\section*{Barrier relief from single-error correction with scrubbing}

\textbf{Problem.} A magnetic memory holds $M$ words of $n\ge 2$ bits each, check bits included. A code corrects one wrong bit per word, and every word is scrubbed at intervals $t_s$. Find the thermal stability factor $\Delta$ for which the probability of losing any word during the life $T$ is a small number $F$. Find also by how much the correction lowers $\Delta$.

\textbf{Premises and conventions.}
\begin{enumerate}
\item $\Delta=E_b/(k_B\Theta)$, with $E_b$ the energy barrier and $\Theta$ the temperature. All bits have the same $\Delta$, and both states of a bit have the same barrier.
\item Each bit flips independently of the others, out of either state, at the rate
\begin{equation}
r=f_0e^{-\Delta},
\label{rate}
\end{equation}
where $f_0$ is the attempt rate. No data are written between scrubs.
\item A scrub is instantaneous and free of errors. It restores a word that has at most one wrong bit. A word with two or more wrong bits at a scrub counts as lost.
\item All words are correct at the start, and $T/t_s$ is an integer.
\item Flips per word per interval are rare, $\mu\equiv nrt_s\ll 1$, and $F\ll 1$.
\end{enumerate}

\textbf{(a) One bit in one interval.} Let $p(t)$ be the probability that a bit is wrong at time $t$ after a scrub. Correct bits become wrong at rate $r$, and wrong bits return at rate $r$:
\begin{equation}
\frac{dp}{dt}=r(1-p)-rp=r(1-2p),\qquad p(0)=0 .
\end{equation}
The solution at the next scrub is
\begin{equation}
p=\tfrac12\left(1-e^{-2rt_s}\right).
\end{equation}
Since $x-x^2/2\le 1-e^{-x}\le x$ for $x\ge 0$, setting $x=2rt_s$ gives
\begin{equation}
rt_s(1-rt_s)\le p\le rt_s .
\label{pbound}
\end{equation}

\textbf{(b) One word in one interval.} The word is lost unless zero or one of its bits are wrong. With independent bits the loss probability is
\begin{equation}
q=1-(1-p)^n-np(1-p)^{n-1}.
\end{equation}
Differentiation with respect to $p$ makes two terms cancel:
\begin{equation}
\frac{dq}{dp}=n(1-p)^{n-1}-n(1-p)^{n-1}+n(n-1)p(1-p)^{n-2}.
\end{equation}
Because $q=0$ at $p=0$,
\begin{equation}
q=n(n-1)\int_0^p u(1-u)^{n-2}\,du .
\end{equation}
Bernoulli's inequality gives $1-(n-2)u\le(1-u)^{n-2}\le 1$ for $0\le u\le 1$. Integration then yields
\begin{equation}
\frac{n(n-1)}{2}p^2\left[1-\frac{2(n-2)p}{3}\right]\le q\le\frac{n(n-1)}{2}p^2 .
\label{qbound}
\end{equation}
The leading term is the number of bit pairs times the probability that both bits of a pair are wrong.

\textbf{(c) All words over the whole life.} As long as no word has been lost, each scrub returns every word to its correct state. Each of the $N=MT/t_s$ word intervals therefore has the same loss probability $q$, given that no loss came before. The probability of at least one loss is
\begin{equation}
P=1-(1-q)^N .
\end{equation}
This is the probability that at least one of $N$ independent events of probability $q$ occurs. The union bound and Bonferroni's inequality give
\begin{equation}
Nq\left(1-\frac{Nq}{2}\right)\le P\le Nq .
\label{Pbound}
\end{equation}

\textbf{(d) Combination.} Insert the leading terms $p\to rt_s$ and $q\to n(n-1)p^2/2$ into $Nq$ and call the result $X$:
\begin{equation}
X=\frac{MT}{t_s}\,\frac{n(n-1)}{2}\,(rt_s)^2
=\frac{M\,n(n-1)f_0^2\,T\,t_s}{2}\,e^{-2\Delta}.
\label{X}
\end{equation}
One power of $t_s$ cancels: the pair probability grows as $t_s^2$, while the number of intervals falls as $1/t_s$.

The upper bounds in (\ref{pbound}), (\ref{qbound}) and (\ref{Pbound}) give $P\le X$. For the lower bound, use $(1-rt_s)^2\ge 1-2rt_s$, $p\le rt_s$ and $Nq\le X$. The relative reductions then add up to at most
\begin{equation}
2rt_s+\frac{2(n-2)}{3}rt_s+\frac X2=\frac{2n+2}{3}rt_s+\frac X2\le\mu+\frac X2 ,
\end{equation}
where the last step uses $2n+2\le 3n$ for $n\ge 2$. Hence, when $\mu+X/2\le 1$,
\begin{equation}
X\left(1-\mu-\frac X2\right)\le P\le X .
\label{sandwich}
\end{equation}
The same steps without the last factor give $Nq\ge X(1-\mu)$. When $P=F$, the relation $Nq\le -N\ln(1-q)=-\ln(1-F)$ then shows that $X\le-\ln(1-F)/(1-\mu)$. So $X$ is small under premise 5, and (\ref{sandwich}) gives $X=F$ to leading order.

\textbf{(e) Required stability factor.} Setting $X=F$ in (\ref{X}) and taking the logarithm gives
\begin{equation}
\boxed{\;\Delta=\frac12\ln\!\left[\frac{M\,n(n-1)f_0^2\,T\,t_s}{2F}\right]\;}
\label{result}
\end{equation}
By $P\le X$, a memory built with this $\Delta$ has a loss probability no larger than $F$ within premises 1 to 4. The factor $\tfrac12$ arises because a loss takes two flips, so that $P$ falls as $e^{-2\Delta}$. Lengthening the scrub interval by a factor $a$ raises the required $\Delta$ by $\tfrac12\ln a$.

The mean number of flips per word per interval follows from (\ref{result}):
\begin{equation}
\mu=nf_0t_se^{-\Delta}=\sqrt{\frac{2nFt_s}{(n-1)MT}} .
\label{mu}
\end{equation}
This expression checks the premise of rare flips without knowledge of $f_0$.

\textbf{(f) Relief.} Compare with the same $Mn$ bits without correction, where the first flip of any bit counts as a loss. The total flip rate is $Mnf_0e^{-\Delta_0}$, so the loss probability is
\begin{equation}
F=1-\exp\left(-Mnf_0Te^{-\Delta_0}\right).
\end{equation}
For $F\ll 1$ the exponent has magnitude $-\ln(1-F)\simeq F$, and
\begin{equation}
\Delta_0=\ln\frac{Mnf_0T}{F}=\frac12\ln\frac{M^2n^2f_0^2T^2}{F^2}.
\end{equation}
Subtracting (\ref{result}) gives the barrier relief
\begin{equation}
\Delta_0-\Delta=\frac12\ln\!\left[\frac{2n}{n-1}\,\frac{MT}{F\,t_s}\right].
\label{relief}
\end{equation}
The attempt rate cancels.

\textbf{(g) Numerical illustration.} A model cache has $M=$ 131072 protected lines of $n=$ 523 bits, scrubbed every $t_s=$ 1 s. The life is $T=$ 3 × 10⁸ s and the permitted loss probability is $F=$ 10⁻⁴. The attempt rate is assumed to be $f_0=$ 10⁹ s$^{-1}$.

Each line contains $n(n-1)/2=$ 136503 bit pairs. The argument of the logarithm in (\ref{result}) is 5.37 × 10⁴⁰, so the required stability factor is

\begin{center}
$\Delta=$ 46.9.
\end{center}

Without correction the same bits would need $\Delta_0=$ 67.5. The relief from (\ref{relief}) is 20.6, in units of $k_B\Theta$.

As the permitted loss probability $F$ is lowered, the required stability factor rises only half as steeply with correction as without it, so the relief grows. The plot shows $\Delta_0$ and $\Delta$ against $F$ on a logarithmic axis, with $M$, $n$, $T$ and $f_0$ held at the values of the model cache. Lengthening the scrub interval from 1 s to 1 × 10⁴ s shifts the line for $\Delta$ upward by 4.6 and leaves its slope unchanged.

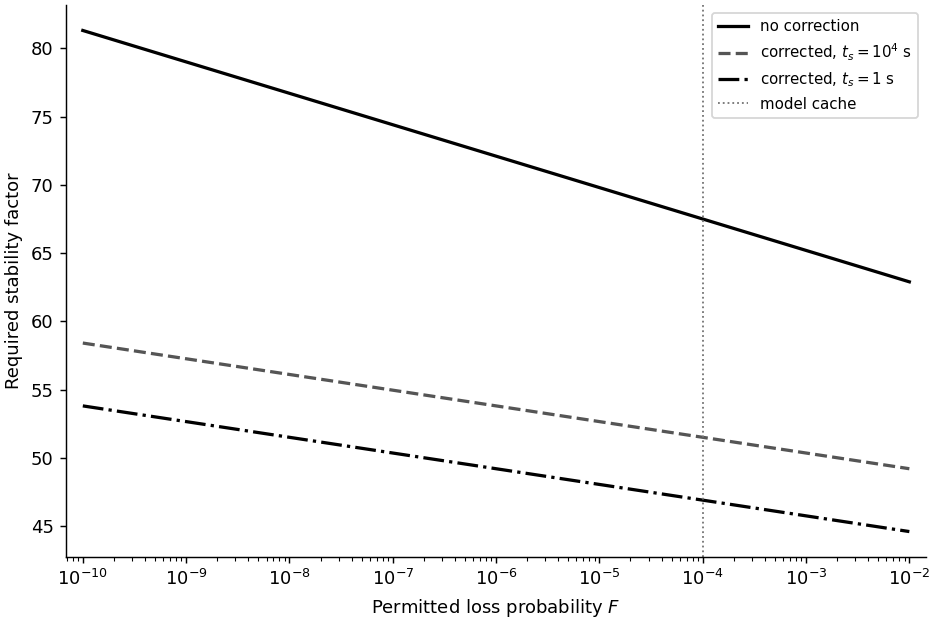

Equation (\ref{mu}) gives $\mu=$ 2.26 × 10⁻⁹ flips per line per interval, which confirms the premise of rare flips. With $X=F$, the bounds (\ref{sandwich}) place the loss probability of the model below $F$ by a relative amount of at most $\mu+F/2=$ 5.00 × 10⁻⁵. The stability factor 46.9 therefore meets the retention target of this model cache.